\section{Minimum temperature swing for thermally released layers}

\subsection{Statement}

A solid layer contains $n_0$ formula units per unit area. It is held at temperature $T_1$ for a time $t_1$ and may lose at most a fraction $\varepsilon$ of its content, with $0<\varepsilon<1$. A hold at temperature $T_2$ for a time $t_2$ must be able to remove the full content $n_0$. The layer sublimes by a zero-order law: while any of it remains, the loss per unit area and time is a function $J(T)$ of temperature and does not depend on the amount left. Let
\begin{equation}
J(T)=A\,e^{-H/RT},\qquad A>0,\quad H>0,
\label{eq:arr}
\end{equation}
where $A$ and the molar energy $H$ are constants and $R$ is the gas constant. With the abbreviation
\begin{equation}
\Lambda=\frac{t_1}{\varepsilon\,t_2},
\label{eq:lambda}
\end{equation}
the two demands require
\begin{equation}
\boxed{\;\frac{1}{T_1}-\frac{1}{T_2}\;\ge\;\frac{R}{H}\,\ln\frac{t_1}{\varepsilon\,t_2}\;}
\label{eq:main}
\end{equation}
Conversely, if (\ref{eq:main}) holds, there is a layer content $n_0$ for which both demands are met. For a layer whose content is prescribed, (\ref{eq:main}) is necessary, and the two absolute rates $J(T_1)$ and $J(T_2)$ decide whether a given pair of temperatures suffices.

Temperatures are absolute. Each hold is isothermal, and losses during heating and cooling are not counted. The second hold is designed for the full content $n_0$, so it takes no credit for what the first hold has already removed.

\subsection{Solved forms}

Let $\Lambda>1$. The right-hand side of (\ref{eq:main}) is then positive, so $T_2>T_1$. For a fixed $T_1$ with $RT_1\ln\Lambda<H$, the lowest admissible release temperature and the smallest swing are
\begin{equation}
T_{2,\min}=\frac{T_1}{1-(RT_1/H)\ln\Lambda},
\qquad
T_{2,\min}-T_1=\frac{RT_1^2\ln\Lambda}{H-RT_1\ln\Lambda}.
\label{eq:swing}
\end{equation}
If $RT_1\ln\Lambda\ge H$, inequality (\ref{eq:main}) would require $1/T_2\le 0$, and no finite release temperature satisfies it.

The swing in (\ref{eq:swing}) falls as $H$ rises, because $H$ stands in the denominator alone. A large $H$ therefore separates the two holds more sharply, while the absolute temperatures at which they lie depend on $A$ and $n_0$ as well.

If the second hold follows the first on the same layer, it has less to remove. Let the first hold remove a fraction $\varepsilon'\le\varepsilon$. Then $J(T_1)t_1=\varepsilon' n_0$ and $J(T_2)t_2\ge(1-\varepsilon')n_0$. Division gives
\begin{equation}
\frac{J(T_2)\,t_2}{J(T_1)\,t_1}\ge\frac{1-\varepsilon'}{\varepsilon'}\ge\frac{1-\varepsilon}{\varepsilon},
\label{eq:seq}
\end{equation}
since $(1-x)/x$ decreases with $x$. Under this convention $\Lambda$ is replaced by $(1-\varepsilon)\Lambda$ in (\ref{eq:main}).

\subsection{First proof: vapour pressure and balance of fluxes}

This proof obtains the rate from equilibrium thermodynamics and then eliminates the layer content.

\paragraph{Vapour pressure.} Let the solid be in equilibrium with a vapour of the same formula units at pressure $p(T)$. The molar Gibbs energies of the two phases are equal along the coexistence line, so their changes are equal too:
\begin{equation}
-S_{\mathrm s}\,dT+V_{\mathrm s}\,dp=-S_{\mathrm g}\,dT+V_{\mathrm g}\,dp .
\end{equation}
Here $S$ and $V$ are molar entropies and volumes, with subscript s for the solid and g for the vapour. The entropy of sublimation is $S_{\mathrm g}-S_{\mathrm s}=H/T$, where $H$ now denotes the molar enthalpy of sublimation. Hence
\begin{equation}
\frac{dp}{dT}=\frac{H}{T\,(V_{\mathrm g}-V_{\mathrm s})}.
\end{equation}
Take the vapour as ideal, $V_{\mathrm g}=RT/p$, and drop $V_{\mathrm s}$ beside $V_{\mathrm g}$. Then
\begin{equation}
\frac{d\ln p}{dT}=\frac{H}{RT^2}.
\end{equation}
With $H$ constant, integration from a reference temperature $T_{\mathrm r}$, where the pressure is $p_{\mathrm r}$, gives
\begin{equation}
p(T)=p_{\mathrm r}\exp\!\left[-\frac{H}{R}\left(\frac1T-\frac1{T_{\mathrm r}}\right)\right].
\label{eq:p}
\end{equation}

\paragraph{Sublimation flux.} In the equilibrium vapour the number density is $p/k_{\mathrm B}T$, and the velocity component $v$ towards the surface has a Maxwell distribution. For molecules of mass $m$ the number striking unit area in unit time is
\begin{equation}
\frac{p}{k_{\mathrm B}T}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;e^{-mv^2/2k_{\mathrm B}T}\,dv
=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\end{equation}
Let a fraction $a$ of these molecules condense, with $a$ independent of temperature. In equilibrium the same number must leave the solid. Assume that the solid emits at this rate also when the vapour is pumped away, and that no emitted molecule returns. The net loss is then
\begin{equation}
J(T)=\frac{a\,p(T)}{\sqrt{2\pi m k_{\mathrm B}T}} .
\label{eq:hk}
\end{equation}

\paragraph{Material balance.} The content $n(t)$ obeys $dn/dt=-J(T)$ while $n>0$. In an isothermal hold it falls linearly,
\begin{equation}
n(t)=n_0-J(T)\,t,
\end{equation}
and reaches zero at the time $n_0/J(T)$. The two demands are therefore
\begin{equation}
J(T_1)\,t_1\le\varepsilon n_0,\qquad J(T_2)\,t_2\ge n_0 .
\label{eq:demands}
\end{equation}
Multiply the second by $\varepsilon$ and join it to the first:
\begin{equation}
J(T_1)\,t_1\le\varepsilon n_0\le\varepsilon J(T_2)\,t_2
\quad\Longrightarrow\quad
\frac{J(T_2)}{J(T_1)}\ge\Lambda .
\label{eq:ratio}
\end{equation}
Conversely, let the ratio in (\ref{eq:ratio}) be at least $\Lambda$ and choose $n_0=J(T_2)t_2$. The second demand then holds with equality, and $J(T_1)t_1\le\varepsilon J(T_2)t_2=\varepsilon n_0$ is the first.

\paragraph{Temperatures.} Insert (\ref{eq:p}) and (\ref{eq:hk}). The factors $a$, $m$, $p_{\mathrm r}$ and $T_{\mathrm r}$ cancel:
\begin{equation}
\frac{J(T_2)}{J(T_1)}=\sqrt{\frac{T_1}{T_2}}\;\exp\!\left[\frac HR\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\end{equation}
The logarithm of (\ref{eq:ratio}) becomes
\begin{equation}
\frac1{T_1}-\frac1{T_2}\ge\frac RH\left[\ln\Lambda+\frac12\ln\frac{T_2}{T_1}\right].
\label{eq:corr}
\end{equation}
Replacing the square-root factor by one removes the last term and gives (\ref{eq:main}). This completes the first proof.

\paragraph{Cost of the replacement.} Let $\Lambda>1$ and $RT_1<2H$. From (\ref{eq:p}) and (\ref{eq:hk}),
\begin{equation}
\frac{d\ln J}{dT}=\frac{H}{RT^2}-\frac1{2T},
\end{equation}
which is positive for $RT<2H$. A choice $T_2\le T_1$ would thus give $J(T_2)\le J(T_1)$ and contradict (\ref{eq:ratio}). So $T_2>T_1$, the last term of (\ref{eq:corr}) is positive, and (\ref{eq:main}) remains a necessary condition when the square root is kept.

The size of the term follows from the inequalities $1-1/x\le\ln x\le x-1$ with $x=T_2/T_1$. Write $D=1/T_1-1/T_2$. Then
\begin{equation}
T_1D\le\ln\frac{T_2}{T_1}\le T_2D .
\end{equation}
Let $D$ satisfy (\ref{eq:corr}) with equality, and let $D_0=(R/H)\ln\Lambda$ be the value from (\ref{eq:main}). Since $D-D_0=(R/2H)\ln(T_2/T_1)$,
\begin{equation}
\frac{RT_1}{2H}\le\frac{D-D_0}{D}\le\frac{RT_2}{2H}.
\label{eq:cost}
\end{equation}
The relative error of the reciprocal swing is thus set by the ratio of thermal energy to sublimation enthalpy.

\subsection{Second proof: escape from kink sites and equivalent time}

This proof uses neither a vapour pressure nor an equilibrium with the vapour. It computes the escape rate of a bound molecule from mechanics and Boltzmann statistics, and then compares the two holds by converting time at one temperature into time at the other.

\paragraph{Zero order from kinks.} Let molecules leave the layer from kink sites, the ends of unfinished molecular rows. When the end molecule leaves, the next one in the row takes over its role. Assume that the number $n_{\mathrm k}$ of kinks per unit area stays constant until the layer is exhausted. Let $n_{\mathrm k}$ have the same value at both temperatures. If each kink molecule escapes with probability $k(T)\,dt$ in a time $dt$, the mean loss per unit area in this time is $n_{\mathrm k}k(T)\,dt$. The area considered contains so many kinks that the loss may be replaced by its mean.

\paragraph{Escape rate.} Let $z$ be the coordinate along which a kink molecule leaves and $v$ its velocity in that direction. The molecule sits in a well with potential energy $\kappa z^2/2$ and must pass a barrier top at energy $E$ above the bottom. The other coordinates contribute equal factors in the well and at the top, so these factors cancel. In thermal equilibrium inside the well, the rate of outward crossings per bound molecule is the flux at the top divided by the population:
\begin{equation}
k(T)=\frac{\displaystyle e^{-E/k_{\mathrm B}T}\int_0^\infty v\,e^{-mv^2/2k_{\mathrm B}T}\,dv}
{\displaystyle\int_{-\infty}^{\infty}e^{-mv^2/2k_{\mathrm B}T}\,dv\int_{-\infty}^{\infty}e^{-\kappa z^2/2k_{\mathrm B}T}\,dz}.
\end{equation}
The population is evaluated with the parabola extended over the whole line. The integral in the numerator is $k_{\mathrm B}T/m$. Those in the denominator are $\sqrt{2\pi k_{\mathrm B}T/m}$ and $\sqrt{2\pi k_{\mathrm B}T/\kappa}$. The powers of temperature cancel, and
\begin{equation}
k(T)=\nu\,e^{-E/k_{\mathrm B}T},\qquad \nu=\frac1{2\pi}\sqrt{\frac{\kappa}{m}} .
\label{eq:k}
\end{equation}
Each outward crossing is taken as final. With $H=N_{\mathrm A}E$, where $N_{\mathrm A}$ is the Avogadro constant, $E/k_{\mathrm B}=H/R$. The loss rate $n_{\mathrm k}k(T)$ has the form (\ref{eq:arr}) with $A=n_{\mathrm k}\nu$.

\paragraph{Equivalent time.} The amount lost in a hold of length $t$ is $n_{\mathrm k}k(T)t$ until exhaustion, so it depends on the product $k(T)t$. The first hold therefore does the same damage as a hold at $T_2$ of length
\begin{equation}
t_{\mathrm{eq}}=t_1\,\frac{k(T_1)}{k(T_2)}
=t_1\exp\!\left[-\frac HR\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\label{eq:teq}
\end{equation}
Let $\tau_2$ be the time in which the whole layer disappears at $T_2$. Complete removal requires $\tau_2\le t_2$. Because the loss is linear in time, a fraction $\varepsilon$ disappears at $T_2$ in the time $\varepsilon\tau_2$. The first hold is harmless enough if its equivalent does not exceed this time:
\begin{equation}
t_{\mathrm{eq}}\le\varepsilon\tau_2\le\varepsilon t_2 .
\end{equation}
Insert (\ref{eq:teq}), divide by $t_1$ and take the logarithm:
\begin{equation}
-\frac HR\left(\frac1{T_1}-\frac1{T_2}\right)\le\ln\frac{\varepsilon t_2}{t_1}.
\end{equation}
Multiplication by $-R/H$ reverses the inequality and gives (\ref{eq:main}).

For the converse, let (\ref{eq:main}) hold, so that $t_{\mathrm{eq}}\le\varepsilon t_2$. A layer with $n_0=n_{\mathrm k}k(T_2)t_2$ has $\tau_2=t_2$. It is removed in the second hold, and $t_{\mathrm{eq}}\le\varepsilon\tau_2$ shows that the first hold takes at most the fraction $\varepsilon$. This completes the second proof.

\subsection{What each route assumes}

Both routes assume isothermal holds, a uniform layer, a zero-order loss up to exhaustion, and no return of molecules that have left. Both also assume that the layer has the same composition and structure in the two holds, so that one set of constants describes both rates.

The first route assumes in addition:
\begin{itemize}
\item the vapour consists of the same formula units as the solid and is ideal;
\item the molar volume of the solid is dropped beside that of the vapour;
\item the enthalpy of sublimation and the condensing fraction $a$ do not depend on temperature;
\item emission into vacuum equals emission in equilibrium;
\item the factor $\sqrt{T_1/T_2}$ is replaced by one in the final step.
\end{itemize}

The second route assumes in addition:
\begin{itemize}
\item molecules leave from kinks whose density is constant in time and equal at $T_1$ and $T_2$;
\item the motion is classical, with a thermal distribution in a parabolic well and a fixed barrier energy $E$;
\item the remaining coordinates contribute equally in the well and at the barrier top;
\item each crossing of the top leads to escape.
\end{itemize}

The symbol $H$ has a different source in the two routes. In the first it is an enthalpy of sublimation, in the second a molar barrier energy. They can be compared through the slope of $\ln J$ against $1/T$. For the first route,
\begin{equation}
-R\,\frac{d\ln J}{d(1/T)}=H-\frac{RT}{2},
\label{eq:slope}
\end{equation}
whereas the second gives $N_{\mathrm A}E$ at every temperature. An energy read from the slope of measured rates can therefore be inserted directly in (\ref{eq:main}) under the premises of the second route. Under those of the first, $RT/2$ at the temperature of measurement must be added to obtain the enthalpy for (\ref{eq:corr}).

\subsection{Worked model: a chloride layer on nickel}

A model layer with the formula unit NiCl$_2$ lies on nickel. It is assumed to sublime as whole formula units and not to react with the metal during the holds. The enthalpy of sublimation is assumed to be 200 kJ/mol. The results below belong to this model.

The layer must survive $t_1=$ 100 s at $T_1=$ 520 K with a loss of at most $\varepsilon=$ 0.01, and the release hold lasts $t_2=$ 10 s. Then $\ln\Lambda=$ 6.91, and (\ref{eq:main}) requires a reciprocal swing of at least 2.87 × 10⁻⁴ K$^{-1}$. By (\ref{eq:swing}) the release temperature must be at least 611.3 K, a swing of 91.3 K. Other permitted losses give the following limits for the same $T_1$, $t_1$ and $t_2$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\varepsilon$ & $T_{2,\min}$ (K) & swing (K)\\
\hline
0.1 & 577.5 & 57.5\\
0.01 & 611.3 & 91.3\\
0.001 & 649.3 & 129.3\\
\hline
\end{tabular}
\end{center}

Each tenfold reduction of $\varepsilon$ adds the same amount, $(R/H)\ln 10$, to the reciprocal swing. The steps in $T_2$ itself grow, because equal steps in $1/T$ are wider in $T$ at higher temperature.

How strongly does the smallest swing depend on the enthalpy of sublimation? The plot shows $T_{2,\min}-T_1$ from (\ref{eq:swing}) against $H$ for the three permitted losses, with $T_1=$ 520 K, $t_1=$ 100 s and $t_2=$ 10 s held fixed. The swing falls steeply at first and then more slowly as $H$ rises, and the three curves draw together, so a stricter limit on the loss costs fewer kelvins when $H$ is large.

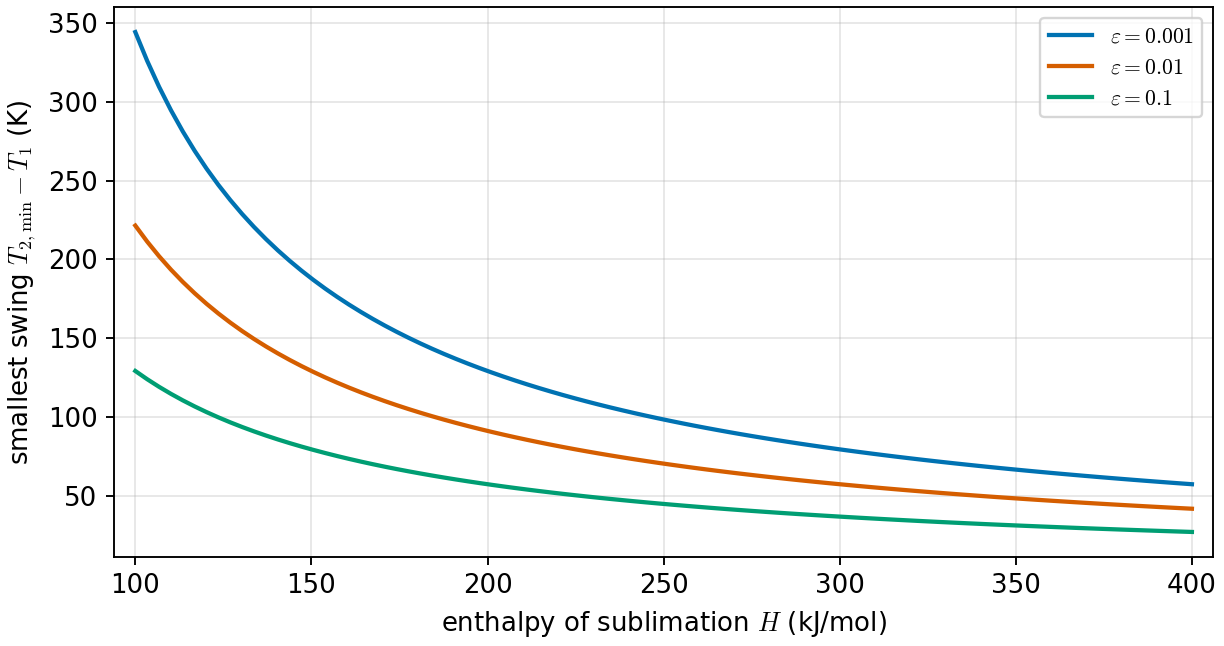

\paragraph{Square-root factor.} Solving (\ref{eq:corr}) with equality for $\varepsilon=$ 0.01 gives $T_2=$ 612.6 K, higher than the plain limit by 1.3 K. The relative error of the reciprocal swing is 0.0117. It lies between the bounds 0.0108 and 0.0127 from (\ref{eq:cost}).

\paragraph{Sequential convention.} If the second hold is credited with the loss in the first, $\Lambda$ is multiplied by $1-\varepsilon$. The plain limit then falls by 0.16 K.

\paragraph{A prescribed layer.} The absolute rates require further data. Let the layer contain an assumed 3 × 10¹⁹ formula units per m$^2$, let the vapour pressure be an assumed 1 Pa at an assumed reference temperature of 800 K, and let the condensing fraction be an assumed $a=$ 1. The mass of the formula unit is 129.6 amu. The demands (\ref{eq:demands}) with the rate (\ref{eq:hk}) now fix each temperature separately:
\begin{equation}
J(T_1^{\max})=\frac{\varepsilon n_0}{t_1},\qquad J(T_2^{\min})=\frac{n_0}{t_2}.
\end{equation}
The solutions are $T_1^{\max}=$ 533.5 K and $T_2^{\min}=$ 631.4 K. This pair satisfies (\ref{eq:corr}) with equality, as it must, since both demands are then equalities.

The chosen $T_1=$ 520 K lies below $T_1^{\max}$, and the first hold removes a fraction 0.00315 of the layer, less than the permitted $\varepsilon$. The plain limit of 611.3 K, however, lies below $T_2^{\min}$. A fresh layer held there for $t_2$ would keep a fraction 0.710 of its content. For this layer the release hold must reach $T_2^{\min}$, which shows in numbers why (\ref{eq:main}) is necessary but does not by itself suffice when $n_0$ is prescribed.